## Freeze-out error of a clocked nanomagnet when the ramp is fast

### Model and conventions

The centre magnet of a permalloy majority gate is modelled as a macrospin with volume $V$, magnetisation $M_s$, moment $m=M_sV$ and uniaxial anisotropy constant $K$. The unit vector $(m_x,y,z)$ gives its direction, with $z$ along the easy axis. A clock field $H_x$ acts along the hard axis $x$. Each of the three inputs adds a field $\pm H_{in}$ along $z$, so a two-to-one vote leaves the net bias $H_b=H_{in}$, taken as positive. An error is a final state with $z<0$.

With the anisotropy field $H_K$ defined by $K=\mu_0M_sH_K/2$, and with $h=H_x/H_K$ and $h_b=H_b/H_K$, the energy is

$$\frac{E}{KV}=-z^2-2\left(h\,m_x+h_b z\right). \tag{1}$$

The assumed parameters are $M_s=$ 8 × 10⁵ A/m, $V=$ 5 × 10⁴ nm³, $\mu_0H_K=$ 50 mT, $\mu_0H_{in}=$ 4 mT, Gilbert damping $\alpha=$ 0.01, $g=$ 2, and a prefactor $f_0=$ 10⁹ s⁻¹ for the relaxation rate between wells. At 300 K they give $\Delta=KV/k_BT=$ 241 and $h_b=$ 0.0800. The clock starts in thermal equilibrium at $h=h_0=$ 2 and falls linearly to zero in $t_r=$ 0.1 ns.

### A wrong attempt

**This attempt is wrong.** It treats the ramp as adiabatic.

For $h_b=0$ and $h<1$, the wells lie at $m_x=h$ and the saddle at $m_x=1$. The barrier is $KV(1-h)^2$. At its instantaneous rate of growth on the ramp it would gain $k_BT$ in the time

$$\tau=\frac{t_r}{4\Delta(1-h)}.$$

Freezing is placed where $f_0\tau\,e^{-\Delta(1-h)^2}=1$, hence

$$h_f=1-\sqrt{\frac{\ln(f_0\tau)}{\Delta}}. \tag{2}$$

Since $\tau$ depends on $h_f$, this is an implicit equation. Its solution, with $W$ the principal Lambert function, is

$$1-h_f=\sqrt{\frac{1}{2\Delta}\,W\!\left(\frac{(f_0t_r)^2}{8\Delta}\right)}.$$

The wells have $z=\pm\sqrt{1-h_f^2}$. To first order in the bias their energies differ by $2\mu_0mH_b\sqrt{1-h_f^2}$, and $\mu_0mH_b=2KVh_b$. Boltzmann populations then give

$$P_{\text{wrong}}=\frac{1}{1+\exp\!\left(4\Delta h_b\sqrt{1-h_f^2}\right)}. \tag{3}$$

The numbers are $1-h_f=$ 1.04 × 10⁻⁴ and $P_{\text{wrong}}=$ 0.248.

### The symptom

At the supposed freezing point $\tau=$ 1.00 ns, which is longer than the whole ramp. The barrier there is 2.6 × 10⁻⁶ $k_BT$, so there is nothing to freeze behind.

The limit $t_r\to0$ shows the same fault. Equation (2) then sends $h_f$ to 1, and equation (3) predicts an error of $1/2$ for any fixed bias. Yet after an instantaneous release the bias still drives the magnet towards $z>0$.

### The faulty line

The faulty line is (3). It assigns Boltzmann populations to two wells at $h_f$. This requires two wells, and enough time for the populations to follow the changing field.

By the Stoner–Wohlfarth astroid, two minima exist only if $h_f^{2/3}+h_b^{2/3}<1$. Here the left side is 1.19. The time is missing as well. With $\omega_K=\gamma\mu_0H_K$ and $\gamma=ge/(2m_e)$, the precession scale is $1/\omega_K=$ 0.114 ns and the relaxation scale is $1/(\alpha\omega_K)=$ 11.4 ns. The ramp is comparable with the first and much shorter than the second.

### The mended derivation

The magnet must be followed through the ramp. The premises are $\Delta\gg1$, small $y$, $z$ and $h_b$, and $\alpha\ll1$.

**Before the ramp.** At the initial clock field, inserting $m_x\simeq1-(y^2+z^2)/2$ into (1) gives

$$\frac{E}{KV}=\text{const}+2y^2+z^2-2h_bz.$$

The initial values $y_0,z_0$ are therefore independent Gaussian variables with

$$\langle z_0\rangle=h_b,\quad \operatorname{var}z_0=\frac1{2\Delta},\quad \langle y_0\rangle=0,\quad \operatorname{var}y_0=\frac1{4\Delta}.$$

**During the ramp.** Let $s=\omega_Kt$ and $T=\omega_Kt_r=$ 0.879. Damping and thermal noise enter at relative order $\alpha T=$ 0.0088 and are dropped in this stage. The precession equation $d\mathbf m/dt=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\text{eff}}$ becomes

$$\frac{dz}{ds}=h\,y,\qquad \frac{dy}{ds}=(1-h)z+h_b,\qquad h=h_0\left(1-\frac sT\right). \tag{4}$$

Repeated integration of (4) gives the value at the end of the ramp,

$$z_T=Az_0+By_0+Ch_b,$$

where, for $h_0=$ 2 and through third order in $T$,

$$A=1-\frac{T^2}{6},\qquad B=T-\frac{T^3}{30},\qquad C=\frac{T^2}{3}. \tag{5}$$

**After the ramp.** At $h=0$ precession about $z$ leaves $z$ unchanged, so damping and noise decide the outcome. Near $z=0$, to leading order in $\alpha$,

$$\frac{dz}{ds}=\alpha(z+h_b)+\xi(s),\qquad \langle\xi(s)\xi(s')\rangle=\frac{\alpha}{\Delta}\,\delta(s-s').$$

The noise strength follows from requiring the Boltzmann distribution to be stationary. The solution is

$$z(s)+h_b=e^{\alpha s}\left[z_T+h_b+\eta(s)\right],\qquad \eta(s)=\int_0^s e^{-\alpha s'}\xi(s')\,ds'.$$

For $\alpha s\gg1$ the variance of $\eta$ tends to

$$\frac{\alpha}{\Delta}\int_0^\infty e^{-2\alpha s'}ds'=\frac{1}{2\Delta}.$$

The sign of the bracket selects the well. Because $\Delta\gg1$, that sign is settled while $|z|$ is still small. The bracket is Gaussian with

$$\text{mean}=h_b(1+A+C),\qquad \text{variance}=\frac{1+A^2+B^2/2}{2\Delta}.$$

With later thermal hopping over the full barrier excluded, the error is the probability that the bracket is negative:

$$\boxed{P=\frac12\operatorname{erfc}\!\left(h_b\sqrt{\Delta}\,\frac{1+A+C}{\sqrt{1+A^2+B^2/2}}\right)} \tag{6}$$

For $T\to0$ this becomes $P=\tfrac12\operatorname{erfc}(h_b\sqrt{2\Delta})$, which depends on the bias, as the symptom demanded. The prefactor $f_0$ has disappeared, because no hopping between established wells takes part. The damping has also cancelled at this order: it sets how long the decision takes, while the noise tied to it keeps the ratio of drift to diffusion fixed.

### Size of the error

For the two-to-one vote, (5) gives $A=$ 0.871, $B=$ 0.857 and $C=$ 0.258. Equation (6) then yields

| Treatment | Error probability |
|---|---|
| Adiabatic formula, misapplied | 0.248 |
| Dynamics through the ramp | 0.00513 |

Replacing (5) by a numerical propagation of (4) in ten steps changes $P$ by 0.18 %. The misapplied formula overstates the model's error probability by a factor of 48. It discards the tilt that the bias gives the magnet before release and the drive that the bias supplies afterwards, and replaces both by the small energy difference of two wells that do not yet exist.

The plot below shows both error probabilities against the ramp time for $\mu_0H_{in}=$ 2 mT and 4 mT, with $\Delta=$ 241 and $h_0=$ 2 held fixed. As $t_r\to0$ the two curves of the misapplied formula merge towards $1/2$, whereas those of equation (6) stay apart and change little over the whole range.

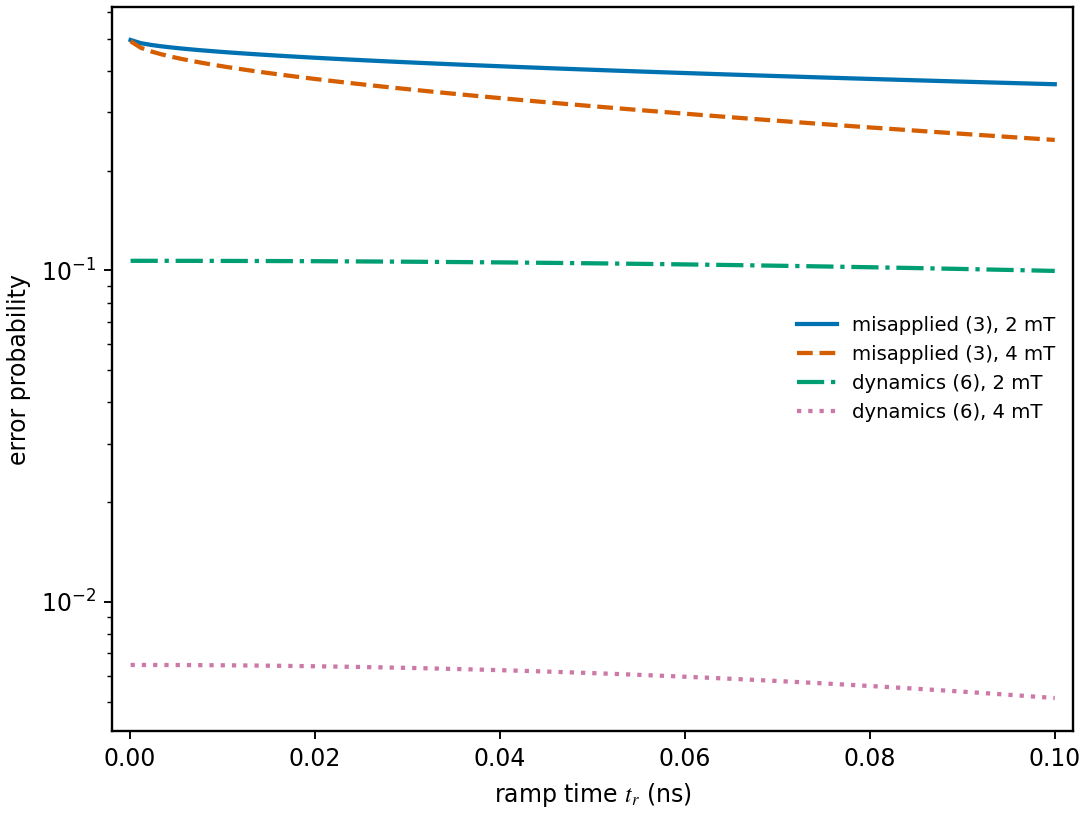

